# Which way does the roughness of an amorphous interface respond?

Bismuth ions strike a model silicon target. Each leaves dense damage at some depths and none at others, and material turns amorphous where the local damage reaches a threshold. A small area receives few cascades, so the depth of the amorphous interface differs from one area to the next. The question is how its rms roughness $w$ responds when one condition of the implant changes.

Six changes are examined:

1. The fluence is doubled.
2. The area over which damage is averaged is made four times larger.
3. The damage threshold is raised.
4. The same mean damage comes in fewer, larger deposits.
5. The atoms arrive in pairs.
6. The damage profile is broadened.

## The roughness formula

Depth $x$ is measured from the surface. The target is divided into columns of area $a$, and damage is counted as displaced atoms in a slice of thickness $t$ at depth $x$. The premises are:

- The number $N$ of ions entering a column is Poisson distributed with mean $\Phi a$, where $\Phi$ is the fluence.
- Ion $i$ deposits damage $e_i$ in the slice of the column it enters. The $e_i$ are independent, identically distributed and independent of $N$.
- Damage adds linearly, and the interface lies where its density equals $n_c$.
- The fluctuation is treated to first order, about a single crossing on the deep side of the damage peak.

Averages $\langle\cdot\rangle$ run over all ions entering the column, including those with $e=0$ in the slice.

The total damage in the slice is $E=\sum_i e_i$. For a given $N$ its mean is $N\langle e\rangle$ and its variance is $N(\langle e^2\rangle-\langle e\rangle^2)$. The Poisson spread of $N$ adds $\Phi a\langle e\rangle^2$ to the variance, so

$$
\bar E=\Phi a\langle e\rangle,\qquad
\operatorname{Var}E=\Phi a\langle e^2\rangle .
$$

The relative fluctuation $\rho$ therefore obeys

$$
\rho^2=\frac{\langle e^2\rangle}{\langle e\rangle^2\,\Phi a}.
$$

Let $x_0$ be the depth at which the mean damage meets the threshold. In one column the damage is $\bar E(x)+\eta(x)$, and the crossing moves to $x_0+\delta x$. To first order,

$$
\bar E'(x_0)\,\delta x+\eta(x_0)=0 .
$$

With $F_D=\langle e\rangle/t$, the mean damage per ion and unit depth, $\bar E$ is proportional to $F_D$ at fixed $\Phi$, $a$ and $t$. The rms value of $\delta x$ is

$$
w=\frac{\rho}{\left|d\ln F_D/dx\right|_{x_0}} .
$$

For a Gaussian profile with centre $X_d$ and standard deviation $s$, the logarithmic slope is $-(x-X_d)/s^2$. Hence

$$
w=\left[\frac{\langle e^2\rangle}{\langle e\rangle^2\Phi a}\right]^{1/2}\frac{s^2}{|x_0-X_d|}.
$$

Two factors compete in this formula. The first measures how unevenly damage is delivered. The second converts that unevenness into depth, and a steeper logarithmic profile makes the conversion smaller.

## What the threshold does to the statistics

The moments and the slope must be taken at the interface, which can move when a condition changes. A model of the deposits makes this explicit. An ion deposits damage in the slice with probability $p(x)$. The nonzero deposits have mean $b$ and relative standard deviation $v$, both independent of depth. Then

$$
\langle e\rangle=pb,\qquad \langle e^2\rangle=pb^2(1+v^2),\qquad
p(x)=p_0e^{-(x-X_d)^2/(2s^2)} .
$$

The threshold condition is $\Phi p(x_0)b=n_ct$. It fixes the mean number of damaging deposits in the interface slice of one column:

$$
M=\Phi a\,p(x_0)=\frac{n_c a t}{b},\qquad \rho^2=\frac{1+v^2}{M}.
$$

The fluence has dropped out of $\rho$. A higher fluence moves the interface to a depth where a smaller fraction of the ions deposit damage, and the two effects cancel in $M$.

The fluence at which the mean damage peak just reaches the threshold is $\Phi_c=n_ct/(p_0b)$. For $\Phi>\Phi_c$ define $L=\ln(\Phi/\Phi_c)$. The deep interface then obeys

$$
x_0-X_d=s\sqrt{2L},\qquad
w=s\left[\frac{(1+v^2)\,b}{2n_c a t\,L}\right]^{1/2}.
$$

This form gives the responses to changes 1–4 and 6, with $L$ updated whenever $\Phi$ or $\Phi_c$ changes.

## The reference implant

The given conditions are a fluence of 2 × 10¹³ cm$^{-2}$, a column area of 400 nm$^2$ and a slice thickness of 2 nm. The other parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---:|
| Damage centre $X_d$ | 20 nm |
| Damage standard deviation $s$ | 8 nm |
| Deposit probability at the centre $p_0$ | 0.8 |
| Mean nonzero deposit $b$, displaced atoms | 250 |
| Relative standard deviation $v$ | 0.5 |
| Threshold density $n_c$ | 5 × 10²¹ cm$^{-3}$ |

These values give $\Phi_c$ = 5.00 × 10¹² cm$^{-2}$, so that $\Phi/\Phi_c=4$ and $L=\ln4$. The mean interface depth is 33.3 nm. A column receives 80 ions on average, but its interface slice receives only 16 damaging deposits. The relative damage fluctuation is 0.280, and the roughness is

$w$ = 1.34 nm.

Each change below starts from this reference. Parameters that are not mentioned keep their values.

## Change 1: double the fluence

**Reasoning.** At a fixed depth, twice as many ions would reduce $\rho$ by $\sqrt2$. The interface does not stay at that depth. It moves deeper until the mean damage again equals the threshold, and $M$ returns to its old value. The gain comes from the slope: farther from the centre, the Gaussian falls more steeply on a logarithmic scale. The interface becomes smoother.

**Calculation.** Doubling $\Phi$ replaces $L$ by $L+\ln2$:

$$
\frac{w'}{w}=\left(\frac{L}{L+\ln2}\right)^{1/2}.
$$

The ratio is 0.816. The interface moves to 36.3 nm and its roughness becomes 1.10 nm. The fixed-depth argument would have given a ratio of 0.707, which overstates the improvement here. The formula shows that it does so whenever $L>\ln2$.

## Change 2: average over four times the area

**Reasoning.** A larger column collects more independent deposits. The mean damage density is unchanged, so the interface keeps its mean depth and the profile keeps its slope there. Four times as many deposits halve the relative fluctuation.

**Calculation.** With $a'=4a$, the formula gives $w'/w=1/2$. The roughness falls to 0.671 nm. A stated roughness therefore needs its averaging area beside it: the same implant has different values of $w$ for different $a$.

## Change 3: raise the damage threshold

**Reasoning.** Suppose that a change in target temperature acts in the model through $n_c$ alone, and multiplies it by $g>1$. More deposits are then needed to reach the threshold, which reduces $\rho$. At the same time the interface retreats towards the damage centre, where the logarithmic slope is smaller, and this increases $w$. The sign depends on which effect prevails. Far from the centre the slope changes little in relative terms, so a small increase in threshold should smooth the interface. Close to the centre the loss of slope should prevail.

**Calculation.** The new threshold replaces $n_c$ by $gn_c$ and $L$ by $L-\ln g$. For $1\le g<\Phi/\Phi_c$,

$$
\frac{w'}{w}=\left[\frac{L}{g(L-\ln g)}\right]^{1/2}.
$$

The derivative of $g(L-\ln g)$ is $L-\ln g-1$, and its second derivative is $-1/g$. The product thus has a maximum, and the roughness a minimum, at

$$
g_*=e^{L-1}.
$$

There the interface lies at a distance $\sqrt2\,s$ from the damage centre. If $L>1$, a small increase in threshold smooths the interface. If $L\le1$, every increase roughens it.

The reference has $L>1$ and $g_*$ = 1.47. Three increases show the reversal:

- For $g$ = 1.25, the ratio is 0.976: the interface is smoother.
- For $g=2$, the ratio is 1. The gain in statistics and the loss of slope cancel, because $2(\ln4-\ln2)=\ln4$.
- For $g=3$, the ratio is 1.27: the interface is rougher.

The threshold factor $g$ is varied from 1 to 3, with all other parameters held at the reference values, where $\Phi/\Phi_c=4$ before the increase. The roughness ratio $w'/w$ falls to a shallow minimum at $g_*$, returns to 1 at $g=2$ and then rises above the reference.

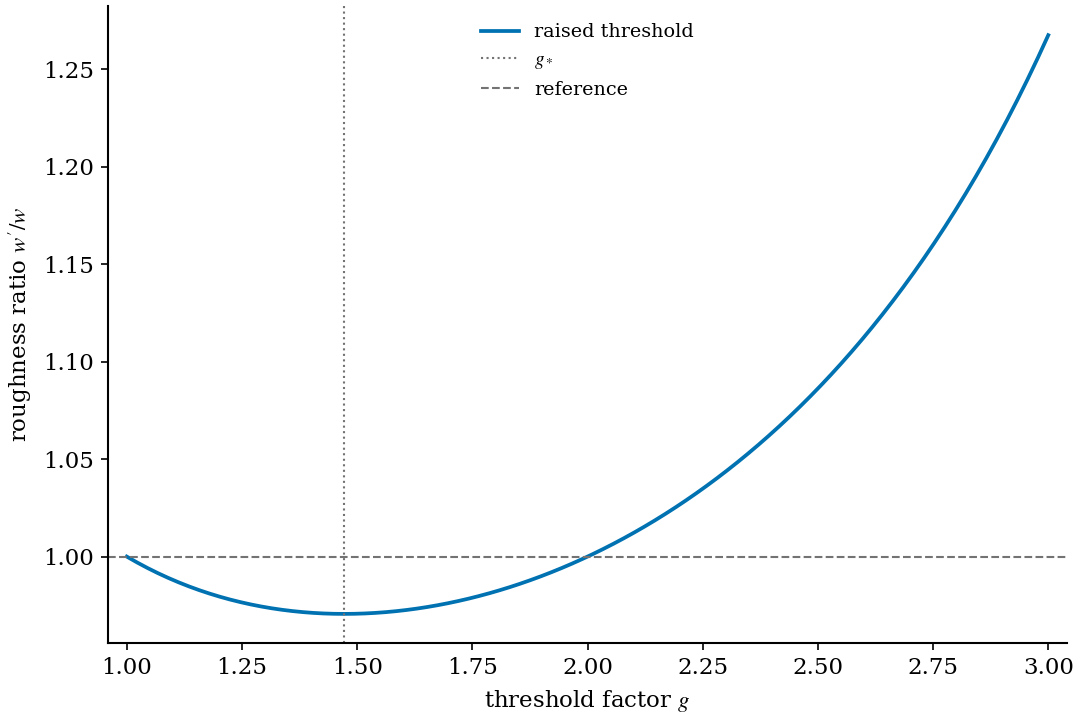

## Change 4: deliver the damage in larger deposits

**Reasoning.** Let each nonzero deposit be twice as large and half as probable, with the same $v$. The mean profile is unchanged, so neither the interface depth nor the slope changes. The threshold is now reached with half as many deposits, which makes the delivery less even. The interface becomes rougher.

**Calculation.** The change is $b'=2b$ and $p_0'=p_0/2$. It leaves $p_0b$, $\Phi_c$ and $L$ as they were, and

$$
\frac{w'}{w}=\sqrt2 .
$$

The roughness rises to 1.90 nm. Two implants with identical mean damage profiles can therefore have different interface roughness. The mean profile fixes $\langle e\rangle$, while $w$ also needs $\langle e^2\rangle$.

## Change 5: implant the atoms in pairs

**Reasoning.** Let bismuth arrive as two-atom ions at the same atom fluence and the same energy per atom. Assume that both atoms enter the same column, deposit damage independently of each other, and add their damage linearly. The mean profile is unchanged. There are half as many independent arrivals, which suggests an increase by $\sqrt2$. But a pair seldom places two deposits in the same slice if $p(x_0)$ is small. One atom may contribute while the other contributes nothing, just as with separate arrivals. The increase should then be smaller than $\sqrt2$.

**Calculation.** For a pair, $e_{\rm pair}=e_1+e_2$, so

$$
\langle e_{\rm pair}\rangle=2\langle e\rangle,\qquad
\langle e_{\rm pair}^2\rangle=2\langle e^2\rangle+2\langle e\rangle^2 .
$$

The pair fluence is $\Phi/2$. Inserting these quantities in the roughness formula gives

$$
\frac{w'}{w}=\left(1+\frac{\langle e\rangle^2}{\langle e^2\rangle}\right)^{1/2}
=\left(1+\frac{p(x_0)}{1+v^2}\right)^{1/2}.
$$

At the reference interface $p(x_0)$ is 0.200, and the ratio is 1.08. The roughness rises to 1.45 nm. The full factor $\sqrt2$ requires $p(x_0)=1$ and $v=0$: every atom would have to leave the same deposit in the slice.

This case shows why the zero deposits belong in the averages. If they were left out of both moments, the pair calculation would treat every atom as a contributor and overstate the increase in roughness.

## Change 6: broaden the damage profile

**Reasoning.** Multiply $s$ by $k>1$ at fixed $X_d$ and $b$, and keep the integral of the full Gaussian fixed. The peak probability must fall by the factor $k$. At the interface $M$ is still set by the threshold, so $\rho$ does not change. The response comes from the slope alone. A broader profile is less steep at a given number of standard deviations from its centre, which raises $w$ in proportion to $k$. The lower peak also brings the interface closer to the centre when distance is measured in standard deviations, which raises $w$ further.

**Calculation.** The changes $s'=ks$ and $p_0'=p_0/k$ replace $L$ by $L-\ln k$. For $\ln k<L$,

$$
\frac{w'}{w}=\frac{k}{\sqrt{1-(\ln k)/L}} .
$$

For $k$ = 1.2 the ratio is 1.29, and the roughness becomes 1.73 nm. The factor $s^2$ in the Gaussian formula might suggest a ratio of $k^2$, which is 1.44. That estimate holds $x_0$ fixed, whereas the interface moves from 33.3 nm to 34.9 nm.

## Small changes and the complete comparison

For small changes, the logarithmic derivative gives the percentage change in $w$ per percent change in a parameter. Differentiating the threshold form yields

$$
\frac{\partial\ln w}{\partial\ln\Phi}=-\frac1{2L},\qquad
\frac{\partial\ln w}{\partial\ln a}=-\frac12,\qquad
\frac{\partial\ln w}{\partial\ln n_c}=\frac12\left(\frac1L-1\right).
$$

At the reference, the fluence derivative is −0.361 and the threshold derivative is −0.139. A small relative increase in averaging area thus lowers $w$ more than the same relative increase in fluence.

The finite changes compare as follows:

| Change | Interface depth (nm) | $w$ (nm) | Ratio to reference |
|---|---:|---:|---:|
| Reference | 33.3 | 1.34 | 1 |
| Fluence doubled | 36.3 | 1.10 | 0.816 |
| Area four times larger | 33.3 | 0.671 | 0.500 |
| Threshold times 1.25 | 32.2 | 1.31 | 0.976 |
| Threshold doubled | 29.4 | 1.34 | 1 |
| Threshold tripled | 26.1 | 1.70 | 1.27 |
| Deposits doubled, half as probable | 33.3 | 1.90 | 1.41 |
| Atoms in pairs | 33.3 | 1.45 | 1.08 |
| Profile broadened by 1.2 | 34.9 | 1.73 | 1.29 |

To predict a response, first find where the changed implant meets the threshold. Then count the independent deposits at that depth, and finally convert their relative fluctuation into depth with the local logarithmic slope.